HOMOGENEOUS RF SHEATH: VOLTAGE, SECOND HARMONIC AND ITS CANCELLATION

Summary

A sheath with uniform ion density and a sharp electron edge has a voltage proportional to the square of its thickness. A sinusoidal current therefore produces a sheath voltage with a mean value, a fundamental and a second harmonic. In a symmetric discharge the second harmonics of the two sheaths cancel in the voltage between the plates. That voltage is a pure sinusoid of amplitude V_rf, and the mean voltage of each sheath is (3/8)V_rf.

1. Premises and conventions

Two parallel plates of equal area stand at x = 0 (plate a) and x = L (plate b). All fields point along x and depend on x and t alone. Current density J and field E are counted positive towards +x. The potential is Φ, with E = −∂Φ/∂x, and e is the positive elementary charge.

P1. The positive ions are singly charged. Their density n is uniform and constant in time. It is an input of the model and is not computed from the ion motion. There are no negative ions.

P2. The electron density equals n in the bulk, s_a(t) < x < L − s_b(t), and is zero in the two sheaths. Here s_a and s_b are the sheath thicknesses.

P3. The field in the bulk is zero.

P4. The ion current density is nonzero but small compared with the RF current density. In the current balance we take the limit in which it goes to zero, together with the equal mean electron current to the plates.

P5. The plates absorb the charged particles that reach them and emit none. A series capacitor blocks direct current, and the discharge is in a periodic state.

P6. The total current density is J(t) = J0 cos ωt, with J0 > 0.

2. Field in each sheath

In sheath a the charge density is en, so Gauss's law reads ε0 ∂E/∂x = en. The field vanishes at the electron edge x = s_a by P3. Integration from the edge gives

   E(x,t) = −(en/ε0)(s_a − x),   0 < x < s_a.   (1)

The field points towards plate a. In sheath b the same law holds, with E = 0 at x = L − s_b:

   E(x,t) = (en/ε0)[x − (L − s_b)],   L − s_b < x < L.   (2)

This field points towards plate b.

3. Motion of the electron edges

The total current density, conduction plus displacement, does not depend on x in one dimension. Inside a sheath there are no electrons, and the ion current drops out by P4. What remains is J = ε0 ∂E/∂t. From (1) and (2),

   J = −en ds_a/dt = en ds_b/dt.   (3)

Hence s_a + s_b is constant: one sheath grows exactly as fast as the other shrinks. Inserting J = J0 cos ωt and integrating over time gives

   s_a = c_a − s0 sin ωt,   s_b = c_b + s0 sin ωt,   s0 = J0/(enω).   (4)

The integration constants c_a and c_b follow from the charge balance at the plates. In the periodic state the displacement current averages to zero over a period. The series capacitor makes the average total current zero as well, so the average conduction current to each plate vanishes. Ions arrive at each plate, so electrons must arrive there too.

Electrons can reach plate a only when the edge touches it, that is, when s_a = 0. A thickness cannot be negative, so the minimum of s_a is zero. By (4) this minimum is c_a − s0, which gives c_a = s0. The same argument at plate b gives c_b = s0. Therefore

   s_a = s0(1 − sin ωt),   s_b = s0(1 + sin ωt).   (5)

Each thickness runs between 0 and 2s0, and the two add up to 2s0 at every instant. The bulk has the constant width L − 2s0, so the model requires L > 2s0.

4. Voltage of one sheath

Define the sheath voltage as the potential of the bulk minus the potential of the plate. For sheath a, (1) gives

   V_a = Φ(s_a) − Φ(0) = −∫ E dx from 0 to s_a
       = (en/ε0) ∫ (s_a − x) dx from 0 to s_a
       = en s_a²/(2ε0).   (6)

For sheath b, (2) gives

   V_b = Φ(L − s_b) − Φ(L) = ∫ E dx from L − s_b to L = en s_b²/(2ε0).   (7)

Both voltages are positive or zero: the bulk is never at a lower potential than either plate.

Introduce the abbreviation

   U = en s0²/(2ε0).   (8)

With (5), V_a = U(1 − sin ωt)² = U(1 − 2 sin ωt + sin² ωt). Using sin² ωt = (1 − cos 2ωt)/2, and changing the sign of sin ωt for the other sheath,

   V_a = U[3/2 − 2 sin ωt − (1/2) cos 2ωt],   (9)
   V_b = U[3/2 + 2 sin ωt − (1/2) cos 2ωt].   (10)

Each sheath voltage thus has three parts:

   mean value:                  3U/2 = 3en s0²/(4ε0)
   amplitude at ω:              2U = en s0²/ε0
   amplitude at 2ω:             U/2 = en s0²/(4ε0)

The second harmonic has 1/4 of the amplitude of the fundamental. There are no higher harmonics, because (6) is quadratic in a thickness that contains one frequency.

5. Voltage between the plates

Going from plate b to plate a, the potential rises by V_b into the bulk, stays constant across the bulk by P3, and falls by V_a. The voltage of plate a relative to plate b is therefore the difference

   V_ab = Φ(0) − Φ(L) = V_b − V_a.   (11)

The fundamentals in (9) and (10) have opposite signs, so they add in the difference. The mean values and the second harmonics have equal signs, so they cancel:

   V_ab = 4U sin ωt = V_rf sin ωt,   V_rf = 4U = 2en s0²/ε0.   (12)

The cancellation can also be read from a factorisation:

   V_b − V_a = (en/2ε0)(s_b + s_a)(s_b − s_a).   (13)

The sum s_b + s_a is the constant 2s0, and the difference s_b − s_a is 2s0 sin ωt. The product is linear in sin ωt, although each sheath alone is quadratic.

6. Mean sheath voltage

From (12), U = V_rf/4. The mean value 3U/2 from section 4 becomes

   mean V_a = mean V_b = (3/8)V_rf.   (14)

In the same way the amplitude at ω in each sheath is V_rf/2 and the amplitude at 2ω is V_rf/8. The largest value of each sheath voltage is 4U = V_rf, reached when its thickness is 2s0. At that instant the opposite sheath has zero thickness and zero voltage.

Each sheath voltage has a broad, flat minimum at zero and a narrower peak at V_rf, while the difference V_ab is a pure sinusoid. The curves show V_a, V_b and V_ab in units of V_rf over two periods, for equal plate areas and equal ion densities. The horizontal line marks the common mean (3/8)V_rf of the two sheath voltages.

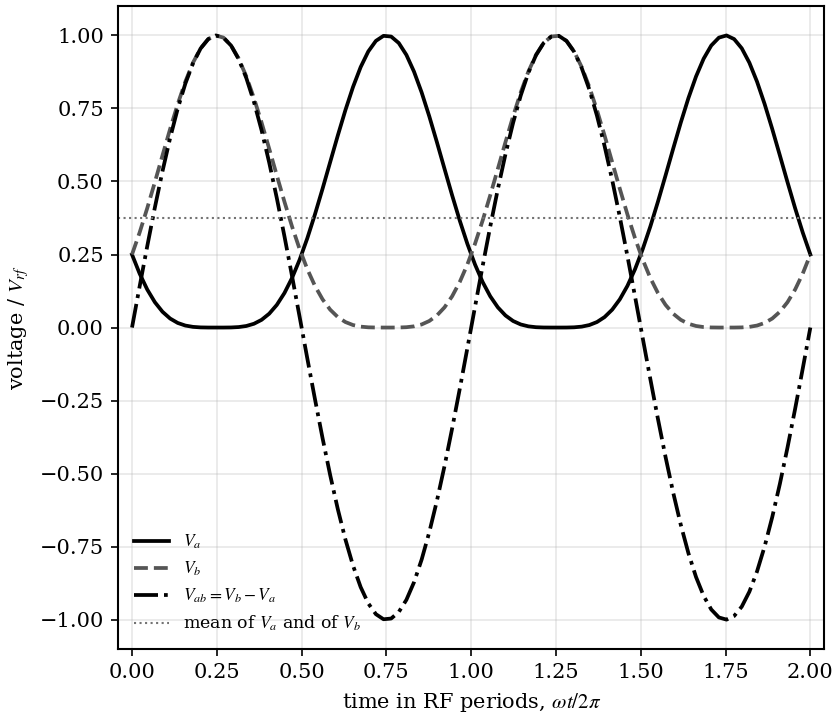

If plate b is grounded, the bulk potential is V_b(t). It keeps its second harmonic, even though the voltage of plate a relative to ground has none.

7. Prescribed voltage instead of prescribed current

Replace P6 by a plate voltage whose alternating part is V_rf sin ωt, and let the series capacitor take up any constant part. Equation (3) still makes s_a + s_b a constant S. By (13), s_b − s_a is then a constant plus a sinusoid, which we write as 2(d + D sin ωt) with D > 0. This gives

   s_a = S/2 − d − D sin ωt,   s_b = S/2 + d + D sin ωt.

Both minima must be zero, so S/2 − d − D = 0 and S/2 + d − D = 0. Hence d = 0 and D = S/2. This is (5) with s0 = D, and by (3) the current is sinusoidal. All results above hold for either kind of drive.

8. The discharge as a capacitor

The current J0 cos ωt leads the voltage V_rf sin ωt by a quarter period. The capacitance per unit area follows from (4) and (12):

   C/A = J0/(ω V_rf) = en s0/(2en s0²/ε0) = ε0/(2s0).   (15)

This is the capacitance of a vacuum gap of width 2s0, the constant sum of the two sheath thicknesses. The mean of the product of sin ωt and cos ωt is zero, so the model absorbs no power on average.

9. What the cancellation requires

Now let the plates have areas A_a and A_b and let the ion densities in front of them be n_a and n_b. Each sheath remains planar, the bulk field remains zero, and the common total current is I0 cos ωt. The steps of sections 2 to 4 apply to each sheath separately. The amplitude of the edge motion in sheath a is I0/(e n_a A_a ω), so

   U_a = I0²/(2ε0 e ω² n_a A_a²),   (16)

and U_b has the same form with index b. The difference of the sheath voltages becomes

   V_b − V_a = (3/2)(U_b − U_a) + 2(U_a + U_b) sin ωt − (1/2)(U_b − U_a) cos 2ωt.   (17)

The second harmonic vanishes if and only if U_a = U_b, that is, if n_a A_a² = n_b A_b². The same condition removes the constant voltage between the plates. Equal areas and equal densities satisfy it.

10. Numerical illustration: CO₂ discharge

Take a symmetric CO₂ discharge driven at f = 60 MHz, so that ω = 2πf = 3.77 × 10⁸ s⁻¹. The plate voltage amplitude is assumed to be V_rf = 50 V and the ion density is assumed to be n = 10¹⁶ m⁻³. The ions of the model are CO₂⁺ with mass M = 44 amu. The numbers below belong to this model discharge.

Edge motion. Solving (12) for s0 gives

   s0 = √(ε0 V_rf/(2en)) = 0.372 mm.

The largest thickness of each sheath is 2s0 = 0.743 mm, and the gap must be wider than this.

Current. From (4), J0 = enω s0 = 22.5 mA/cm². At fixed n and V_rf the thickness does not depend on frequency, while J0 is proportional to it.

Voltages. Each sheath has

   mean value (3/8)V_rf:          18.75 V
   amplitude at ω, V_rf/2:      25.0 V
   amplitude at 2ω, V_rf/8:     6.25 V

Between the plates the second harmonic is zero and the amplitude at ω is the full 50 V.

Ion response. By (1) and (5), the field at plate a has the oscillating part (en s0/ε0) sin ωt. A free ion in this oscillating field obeys M d²x/dt² = (e²n s0/ε0) sin ωt. Its forced oscillation has the amplitude e²n s0/(ε0 M ω²). Divided by s0 this is

   e²n/(ε0 M ω²) = 0.00279.

The forced ion oscillation is thus less than one hundredth of the amplitude of the electron edge motion.

Ion energy. Let the gap satisfy L ≥ 4s0, so that sheath b, which reaches in to x = L − 2s0, stays outside the region x < 2s0. Consider a test ion that crosses x = 2s0 with a velocity towards plate a, makes no collisions and follows the time-averaged field alone. The potential between s_a(t) and 2s0 is flat, so the mean potential drop from 2s0 to the plate is the mean of V_a. Between x = 2s0 and plate a the ion gains the kinetic energy (3/8)eV_rf = 18.75 eV.